# Apparent shift of a phase mark with a tilted groove floor: a three-level model

## Claim and conventions

For a half-duty, air-filled reflective mark of pitch $p$ and small floor slope $s$, I want to show that the first diffraction orders report the position

$$X=\frac{s\,p^2}{2\pi\lambda}\cot\frac{2\pi d}{\lambda},$$

to first order in $s$. Here $d$ is the depth at the groove centre, $\lambda$ is the wavelength in air, and $X$ is measured from the midpoint between the groove walls. Positive $s$ means that the floor gets deeper towards $+x$.

My premises are scalar light at normal incidence, equal reflectivity of land and floor, and a local phase equal to the round-trip path, $4\pi\times\text{depth}/\lambda$. The time factor is $e^{-i\omega t}$, so extra path adds positive phase. I use the scaled coordinate $\theta=qx$ with $q=2\pi/p$. The groove fills $-\pi/2<\theta<\pi/2$ and the land fills the rest of the period.

The order amplitudes are

$$A_{\pm}=\frac{1}{2\pi}\int_{-\pi}^{\pi} r(\theta)\,e^{\mp i\theta}\,d\theta .$$

The sensor superposes the two orders with equal weight:

$$|A_+e^{i\theta}+A_-e^{-i\theta}|^2=|A_+|^2+|A_-|^2+2|A_+A_-|\cos\!\left[2\theta+\arg(A_+A_-^*)\right].$$

I define the reading $X$ as the position of the fringe maximum:

$$X=-\frac{p}{4\pi}\arg(A_+A_-^*).$$

It is defined modulo $p/2$, and I quote it between $-p/4$ and $p/4$. A mirror-symmetric groove has $A_+=A_-$ and reads $X=0$.

## The smallest mark that can shift

A single flat floor is mirror-symmetric, so it gives no shift. With flat pieces and fixed walls, I therefore need at least two floor levels. I split the floor at its centre, which gives three phase levels per period:

| Piece | Range of $\theta$ | Phase |
|---|---|---|
| left floor | $-\pi/2$ to $0$ | $\varphi-\delta$ |
| right floor | $0$ to $\pi/2$ | $\varphi+\delta$ |
| land | $\pi/2$ to $3\pi/2$ | $0$ |

with

$$\varphi=\frac{4\pi d}{\lambda},\qquad \delta=\frac{2sp}{\lambda}.$$

The choice of $\delta$ ties the steps to the ramp. A floor of slope $s$ has the phase $\varphi+4\pi s x/\lambda=\varphi+\delta\,\theta$. The part of the amplitude that differs between the two orders weights the floor phase with $\sin\theta$. Over the right half of the groove, the mean of $\theta$ with this weight is

$$\frac{\int_0^{\pi/2}\theta\sin\theta\,d\theta}{\int_0^{\pi/2}\sin\theta\,d\theta}=1 .$$

So I give each step the depth that the ramp has at $\theta=\pm1$, that is, at $x=\pm p/2\pi$. The two depths are $d\pm sp/2\pi$.

## Closed solution

The half-groove integrals for the $+1$ order are $1+i$ on the left and $1-i$ on the right, and the land gives $-2$. For the $-1$ order the two half-groove values change places. Hence

$$A_\pm=\frac{1}{\pi}\left[e^{i\varphi}(\cos\delta\pm\sin\delta)-1\right].$$

Multiplying one amplitude by the conjugate of the other gives

$$\pi^2A_+A_-^*=2\cos\delta\,(\cos\delta-\cos\varphi)-2i\sin\delta\sin\varphi .$$

The reading then obeys

$$\tan\frac{4\pi X}{p}=\frac{\tan\delta\,\sin\varphi}{\cos\delta-\cos\varphi}.$$

For $0<\delta<\pi/2$, the branch follows from the signs: $4\pi X/p$ is the polar angle of the point with abscissa $\cos\delta-\cos\varphi$ and ordinate $\tan\delta\sin\varphi$.

At fixed $\varphi$ with $\cos\varphi\neq1$, I let $\delta$ go to zero:

$$\frac{4\pi X}{p}\to\delta\,\frac{\sin\varphi}{1-\cos\varphi}=\delta\cot\frac{\varphi}{2}.$$

Putting in $\delta=2sp/\lambda$ and $\varphi/2=2\pi d/\lambda$ returns the claimed formula, with its prefactor and sign.

## Three depths that I can check by inspection

**Quarter-wave depth, $d=\lambda/4$.** Here $\varphi=\pi$ and both amplitudes are real:

$$A_\pm=-\frac{1+\cos\delta\pm\sin\delta}{\pi}.$$

Both are negative for $0<\delta<\pi/2$, so $X=0$ at finite slope as well as in the linear limit.

**One step dead, $d=\lambda/2-sp/2\pi$.** The right step now lies at $\lambda/2$ and has the same phase as the land. What remains optically is a groove of width $p/4$ centred at $-p/8$. The closed solution agrees: $\varphi=2\pi-\delta$ makes the abscissa zero and the ordinate negative, so $4\pi X/p=-\pi/2$ and $X=-p/8$.

**Dead depth, $d=\lambda/2$.** With a flat floor, both first orders vanish. With the two steps,

$$A_\pm=\frac{\cos\delta\pm\sin\delta-1}{\pi},$$

and these have opposite signs for $0<\delta<\pi/2$. The reading is $X=p/4$, which is the same fringe position as $-p/4$. The divergence of the cotangent therefore comes from expanding about an amplitude that is zero; the reading at finite slope stays bounded.

The fringe modulation is proportional to $|A_+A_-|$. Its value at the dead depth, divided by its value at quarter-wave depth, is

$$\frac{1-\cos\delta}{1+\cos\delta}=\tan^2\frac{\delta}{2}.$$

## The continuous ramp

For the general statement I restore the floor phase $\varphi+\delta\theta$, with $0<\delta<1$. The groove integral is elementary, and with $C=\cos(\pi\delta/2)$ I get

$$A_\pm=\frac{1}{\pi}\left[\frac{C\,e^{i\varphi}}{1\mp\delta}-1\right].$$

The same product of amplitudes now gives

$$\tan\frac{4\pi X}{p}=\frac{2\delta C\sin\varphi}{1-\delta^2+C^2-2C\cos\varphi},$$

where the signs of numerator and denominator again fix the branch. To first order in $\delta$ the right side is $\delta\cot(\varphi/2)$. The ramp and the three-level mark thus share the linear law, including its coefficient.

They also share the two special depths:

- At $\varphi=\pi$ both ramp amplitudes are real and negative, so $X=0$.
- At $\varphi=2\pi$ the amplitudes have opposite signs. The cosine is concave on this interval, so $C>1-\delta$, while $C<1+\delta$. This gives $X=p/4$ again.

The linear law needs the slope term to be small against the flat-floor amplitude. In units of $1/\pi$ these are $\delta$ and $|e^{i\varphi}-1|$, so the condition is

$$\delta\ll2\left|\sin\frac{\varphi}{2}\right| .$$

## A small etch depth error

Now I set $d=\lambda/4+\eta$. The cotangent becomes $-\tan(2\pi\eta/\lambda)$, and for $|\eta|\ll\lambda$

$$X\simeq-\frac{s\,p^2}{\lambda^2}\,\eta .$$

The shift is a product of two process errors, slope and depth. If either is zero, the reading is correct within this model. For positive slope, a groove etched too deep reads towards its shallow side, and one etched too shallow reads towards its deep side.

The two marks separate at third order in $\delta$. To first order in $\eta$, with $\varepsilon=4\pi\eta/\lambda$,

$$\left.\frac{4\pi X}{p}\right|_{\text{three-level}}=-\frac{\varepsilon\tan\delta}{1+\cos\delta}=-\frac{\varepsilon\delta}{2}\left(1+\frac{7\delta^2}{12}+\dots\right),$$

$$\left.\frac{4\pi X}{p}\right|_{\text{ramp}}=-\frac{2\varepsilon\delta C}{(1+C)^2-\delta^2}=-\frac{\varepsilon\delta}{2}\left(1+\frac{\delta^2}{4}+\dots\right).$$

## Numbers

I take $\lambda$ = 780 nm, so the quarter-wave depth is 195 nm. The other inputs are assumed parameters of a model mark: pitch $p$ = 8000 nm, floor slope $s$ = 0.001, and etch depth error $\eta$ = 5 nm. For a look near the dead depth, I also assume a groove that is shallower than $\lambda/2$ by $g$ = 2 nm.

The floor drops by 4 nm from wall to wall. The derived quantities are

- slope phase $\delta$ = 0.0205 rad;
- prefactor $sp^2/2\pi\lambda$ = 13.1 nm;
- step offset $sp/2\pi$ = 1.27 nm.

The readings, in nm, are:

| Depth | $d$ (nm) | Linear law | Three-level mark | Ramp |
|---|---|---|---|---|
| $\lambda/4$ | 195.0 | 0 | 0 | 0 |
| $\lambda/4+\eta$ | 200.0 | −0.52625 | −0.52638 | −0.52631 |
| $3\lambda/8$ | 292.5 | −13.059 | −13.062 | −13.060 |
| $\lambda/2-g$ | 388.0 | −810.50 | −721.84 | −721.79 |

In the second row, the short formula $-sp^2\eta/\lambda^2$ gives −0.526 nm. The leading relative corrections from finite slope are $7\delta^2/12$ = 2.5 × 10⁻⁴ for the three-level mark and $\delta^2/4$ = 1.1 × 10⁻⁴ for the ramp.

In the last row, the two finite-slope readings lie closer to each other than the three-level reading lies to the linear law. At this depth the flat-floor amplitude, $2|\sin(\varphi/2)|$ = 0.0322 in units of $1/\pi$, no longer dwarfs $\delta$.

When the right step of the three-level mark reaches $\lambda/2$, the reading is −1000 nm. At the dead depth its magnitude is 2000 nm, and the fringe modulation has fallen to 1.1 × 10⁻⁴ of its quarter-wave value.

The linear law is compared with the closed three-level solution by plotting $-X$ against $g=\lambda/2-d$, which now varies, at fixed $\lambda$ = 780 nm, $p$ = 8000 nm and $s$ = 0.001. Far from the dead depth the two curves coincide. Close to it the linear law keeps growing, while the three-level reading levels off at $p/4$.

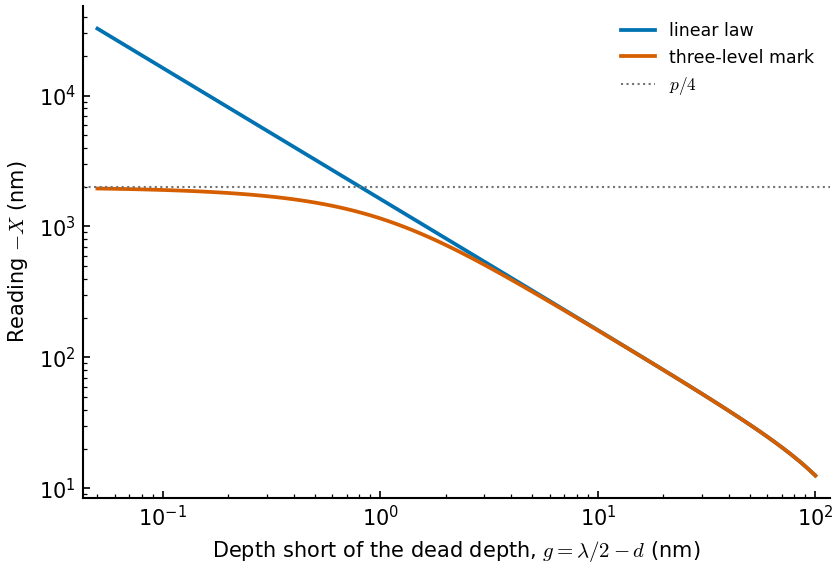

Three phase levels thus reproduce the linear law of the ramp, its zero at quarter-wave depth, and the quarter-pitch reading that replaces the divergence at the dead depth.